## The flat-wall assumption in permeation through a tube

A silver tube at 900 K admits oxygen to the vacuum chamber of an oxide-deposition tool. Oxygen at pressure $p_1$ surrounds the tube, and the bore, at zero pressure, leads to the chamber. The inner radius is $a=$ 2 mm and the outer radius $b=$ 3 mm. Let $d=b-a$, $R=(a+b)/2$ and $L=\ln(b/a)$.

The premises kept are a constant diffusivity $D$, an initially oxygen-free wall, no variation along the axis, and dissociative solution in equilibrium at both surfaces. With $c$ counting O atoms per volume, $c(b)=c_1=K_s\sqrt{p_1}$ and $c(a)=0$. Flows below count atoms; the flow of O$_2$ molecules is half as large.

### Where flatness enters

For a flat wall of area $2\pi R$ per unit tube length, the steady flow and the time lag are

$$q_{\rm flat}=\frac{2\pi R\,D K_s\sqrt{p_1}}{d},\qquad t_{\rm flat}=\frac{d^2}{6D}.$$

Both follow from $\partial_t c=D\,\partial_x^2c$, which assumes the same area at every depth. In the tube the area grows with $r$, so

$$\frac{\partial c}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right).$$

### Flow and lag of the tube

Take the weight $w(r)=\ln(b/r)/L$, which solves the steady equation with $w(a)=1$ and $w(b)=0$. Multiplying the diffusion equation by $2\pi r w$ and integrating by parts twice gives

$$\frac{d}{dt}\int_a^b w\,c\,2\pi r\,dr=\frac{2\pi Dc_1}{L}-q(t),$$

where $q=2\pi aD\,\partial_r c|_a$ is the flow into the bore per unit length. At long times $c\to c_1(1-w)$, the left side vanishes, and $q\to q_\infty=2\pi Dc_1/L$. Integrating over time, the cumulated amount approaches $q_\infty(t-t_{\rm lag})$ with

$$t_{\rm lag}=\frac{L}{D}\int_a^b w(1-w)\,r\,dr=\frac{(a^2+b^2)L-(b^2-a^2)}{4DL}.$$

### First correction

Put $x=d/(2R)$, so that $a=R(1-x)$, $b=R(1+x)$ and

$$L=2x\left(1+\frac{x^2}{3}+\frac{x^4}{5}+\dots\right).$$

Insertion gives

$$\frac{q_\infty}{q_{\rm flat}}=\frac{d}{RL}=1-\frac{d^2}{12R^2}+\dots,\qquad \frac{t_{\rm lag}}{t_{\rm flat}}=1+\frac{d^2}{60R^2}+\dots$$

The mean radius removes the first-order term in the flow. Had the flat formula used the bore area $2\pi a$, the flow ratio would be multiplied by $R/a=1+d/(2R)+\dots$

The ratio of the tube's value to the flat-wall value is plotted against $d/R$ for the steady flow, with the mean area $2\pi R$ in the flat formula, and for the time lag. At the silver tube's $d/R=$ 0.4 the first corrections nearly coincide with the full ratios, while for much thicker walls they understate both the loss of flow and the lengthening of the lag.

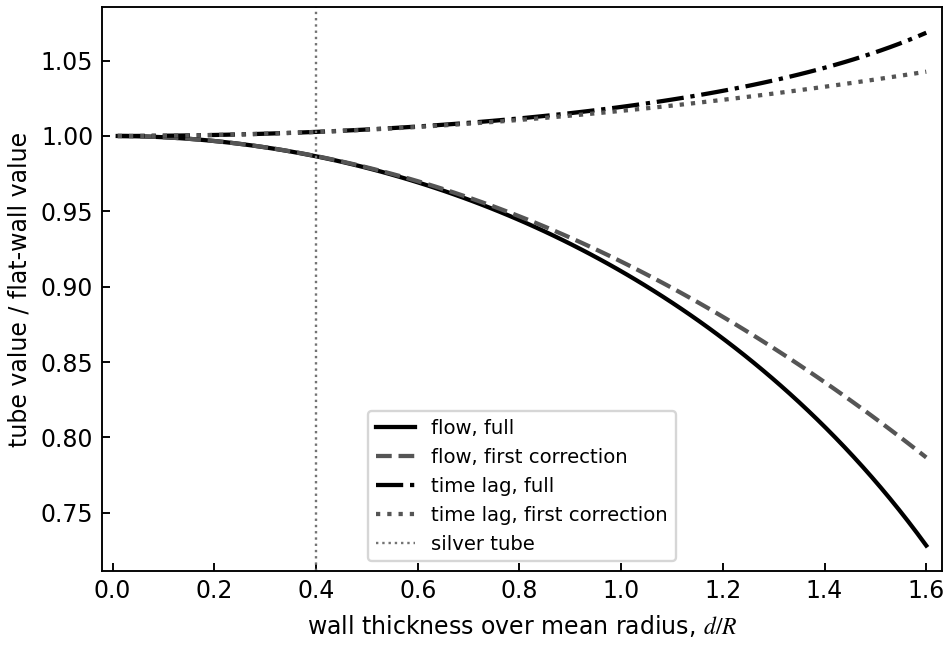

A flat-wall evaluation takes $D$ from the intercept and $DK_s$ from the slope. Its apparent values are therefore

$$D_{\rm app}=D\left(1-\frac{d^2}{60R^2}+\dots\right),\qquad K_{s,\rm app}=K_s\left(1-\frac{d^2}{15R^2}+\dots\right).$$

### Size for the silver tube

$D$ and $K_s$ cancel from the ratios. Silver is cubic, so free, uniform heating scales $d$ and $R$ alike, and radii measured cold give the same ratios at 900 K.

| Quantity | First correction (%) | Full change (%) |
|---|---|---|
| Steady flow, mean area | −1.33 | −1.35 |
| Time lag | 0.267 | 0.272 |
| Apparent $K_s$ | −1.07 | −1.08 |

With the bore area in the flat formula, the tube's flow would instead exceed the flat value by 23.3 %.